# Adatom drift beside a strained InAs island on GaAs(001)

## Problem

A straight edge of a strained InAs island lies at $x=0$ on a GaAs(001) terrace, and $x$ increases away from the island. In a model of the terrace, adatoms occupy a square grid of sites with fixed spacing $a$ and hop between nearest neighbours. The strain field shifts the site energy $U_m$ and the saddle energy $U_s$:

$$U_m(x)=U_{m0}+A\,e^{-x/\ell},\qquad U_s(x)=U_{s0}+B\,e^{-x/\ell}.$$

**Assumed model parameters**

- Site spacing: $a$ = 0.4 nm
- Attempt frequency for each hop direction: $\nu$ = 10¹³ s⁻¹
- Unstrained barrier: $E_0=U_{s0}-U_{m0}$ = 0.8 eV
- Site-energy amplitude: $A$ = 0.08 eV
- Saddle-energy amplitude: $B$ = 0.05 eV
- Decay length: $\ell$ = 20 nm

**Given conditions**

- Temperature: $T$ = 750 K
- Terrace width: $L$ = 100 nm
- Adatom density held at $x=L$: $n_L$ = 10¹¹ cm⁻²

Deposition is off, desorption and nucleation are excluded, and adatoms do not block one another's hops.

(a) Derive the adatom flux $j$, counted per unit length of edge and positive away from the island.

(b) Find the equilibrium ratio $n(0)/n(L)$, first for the given field and then for $A=0$.

(c) At $x_1$ = 20 nm, find the drift velocity at uniform density and the mean velocity of a single adatom due to unequal hop rates. Explain why the second causes no accumulation when $A=0$.

(d) The island edge now captures every arriving adatom, so $n(0)=0$. Find the steady flux.

## Solution

### (a) Flux from hop rates

A site holds $na^2$ adatoms on average. Consider neighbouring sites at $x-a/2$ and $x+a/2$, with the saddle at $x$. The hop rates across it are

$$\Gamma_\rightarrow=\nu e^{-[U_s(x)-U_m(x-a/2)]/k_BT},\qquad \Gamma_\leftarrow=\nu e^{-[U_s(x)-U_m(x+a/2)]/k_BT}.$$

Each row of sites has width $a$, so the net hop rate is divided by $a$. With $\eta=n\,e^{U_m/k_BT}$,

$$j=\nu a\,e^{-U_s(x)/k_BT}\left[\eta(x-a/2)-\eta(x+a/2)\right].$$

For $\eta$ varying slowly over $a$, the bracket is $-a\,d\eta/dx$ to leading order. Hence

$$j=-\nu a^2e^{-U_s/k_BT}\frac{d\eta}{dx}=-D(x)\left[\frac{dn}{dx}+\frac{n}{k_BT}\frac{dU_m}{dx}\right],$$

$$D(x)=\nu a^2e^{-[U_s(x)-U_m(x)]/k_BT}.$$

Here $k_BT$ = 64.6 meV. The site energy changes by at most $Aa/\ell$ = 1.60 meV over one spacing.

### (b) Equilibrium

Equilibrium requires $j=0$, so $\eta$ is constant and $n\propto e^{-U_m/k_BT}$. Define $\alpha=A/k_BT$ = 1.24 and $\Lambda=L/\ell$ = 5. Then

$$\frac{n(0)}{n(L)}=\exp\left[-\alpha\left(1-e^{-\Lambda}\right)\right],$$

which equals **0.292**. For $A=0$ the ratio is **1**, whatever the value of $B$: a saddle-energy gradient alone produces no equilibrium accumulation.

### (c) Drift and hop bias

Define $\beta=B/k_BT$ = 0.774. The unstrained diffusion coefficient is $D_0=\nu a^2e^{-E_0/k_BT}$ = 6.74 × 10⁻⁸ cm² s⁻¹. At $x_1$,

$$D(x_1)=D_0\exp\left[(\alpha-\beta)e^{-x_1/\ell}\right],$$

which is 7.99 × 10⁻⁸ cm² s⁻¹. At uniform density, $j=nw$ with

$$w=-\frac{D}{k_BT}\frac{dU_m}{dx}=\frac{D\alpha}{\ell}e^{-x/\ell}.$$

Thus $w(x_1)$ = **182 µm s⁻¹**, away from the island.

A single adatom at $x$ faces saddles at $x\pm a/2$. Its mean velocity is $a$ times the difference between its two hop rates. To leading order,

$$v=-\frac{D}{k_BT}\frac{dU_s}{dx}=\frac{D\beta}{\ell}e^{-x/\ell},$$

so $v(x_1)$ = **114 µm s⁻¹**, also away from the island.

Differentiating $D$ gives $dD/dx=-(D/k_BT)(dU_s/dx-dU_m/dx)$. The flux from (a) can therefore be written as

$$j=nv-\frac{d(Dn)}{dx}.$$

For $A=0$, $dD/dx=v$. At uniform density the two terms cancel, and $j=0$ despite the biased hops.

### (d) Capture at the island edge

In the steady state $j$ is constant. Dividing the flux equation by $e^{-U_s/k_BT}$ and integrating from $0$ to $L$, with $\eta(0)=0$, gives

$$j=-\frac{\nu a^2\,n_L\,e^{U_m(L)/k_BT}}{\int_0^L e^{U_s(x)/k_BT}\,dx}.$$

Let $\mathrm{Ei}$ be the exponential integral, for which $d\,\mathrm{Ei}(z)/dz=e^z/z$. The substitution $z=\beta e^{-x/\ell}$ yields

$$j=-\frac{D_0n_L}{\ell}\,\frac{\exp(\alpha e^{-\Lambda})}{S},\qquad S=\mathrm{Ei}(\beta)-\mathrm{Ei}(\beta e^{-\Lambda}).$$

With $S$ = 5.95,

$j$ = **−57.1 nm⁻¹ s⁻¹**.

The negative sign means flow towards the island. Without the strain field, the flux would be $-D_0n_L/L$ = −67.4 nm⁻¹ s⁻¹. With $A=0$ and $B$ retained, it would be $-D_0n_L/(\ell S)$ = −56.6 nm⁻¹ s⁻¹. The saddle shift thus reduces the capture flux in this model, although it leaves the equilibrium density uniform.

$B$ is varied in the figure, with $A=0$, $T$ = 750 K, $\ell$ = 20 nm and $L$ = 100 nm held fixed. As $B$ grows, the capture flux falls ever further below its unstrained value, while the equilibrium ratio $n(0)/n(L)$ stays at 1.

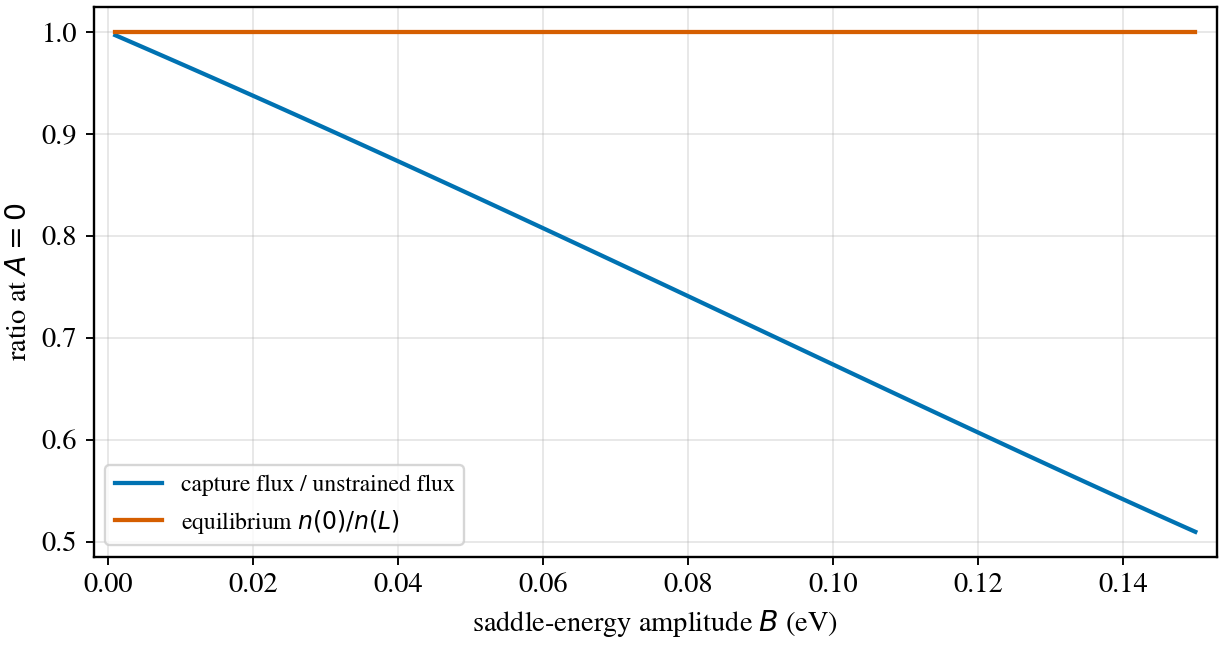

